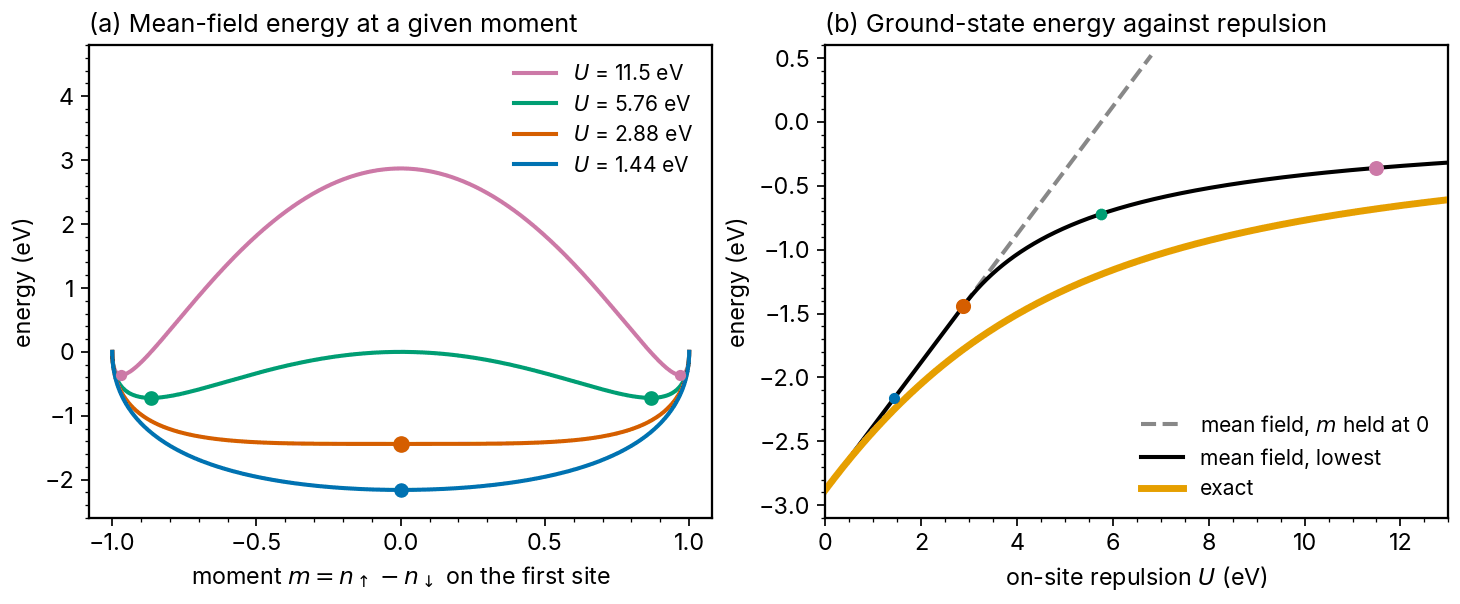

Two panels show the energy of two electrons with opposite spins on two sites, a Hubbard model with hopping $t = 1.44$ eV and on-site repulsion $U$.

**Left panel.** Energy is plotted against the moment $m$ on the first site, from −1 to 1; the second site carries $-m$. In this mean-field treatment, each electron feels only the other's average density. Four symmetric curves meet at zero energy at both edges, where each electron sits on its own site. Dots mark the minima. The lowest curve, blue, is a bowl centred on $m=0$. Orange, above it, has a broad, flat floor. Green has two shallow wells around a central hump; pink has a tall hump and wells close to the edges.

The flat floor marks a balance. Near $m=0$, a moment costs hopping energy $tm^2$ and saves repulsion energy $Um^2/2$. These cancel at $U=2t$; beyond that, the centre becomes a hump and a moment forms.

**Right panel.** Energy is plotted against $U$, from 0 to 13 eV. A dashed grey line, with $m$ held at zero, climbs straight. The solid black curve, the lowest mean-field energy, follows it up to the orange dot, then bends away and flattens below zero. Forming a moment avoids the dashed line's growing repulsion cost.

A thick gold curve, the exact energy, starts with the others at $U=0$, then runs below them, bending smoothly throughout.

**What the gap means.** At the pink dot, compare the depths of black and gold below zero: gold is nearly twice as deep. At large $U$, mean field gives $-2t^2/U$, the exact solution $-4t^2/U$. Each pink well holds one arrangement, up–down or down–up. The exact ground state is a singlet combining both, with no net moment on either site. A single arrangement is nearly half singlet and half triplet; the triplet has zero energy, so only about half the singlet's energy gain survives. The mean-field moment thus captures the electrons' avoidance of each other, but loses the singlet's spin correlation.

Time and hardware: the calculation behind this took 0.15 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
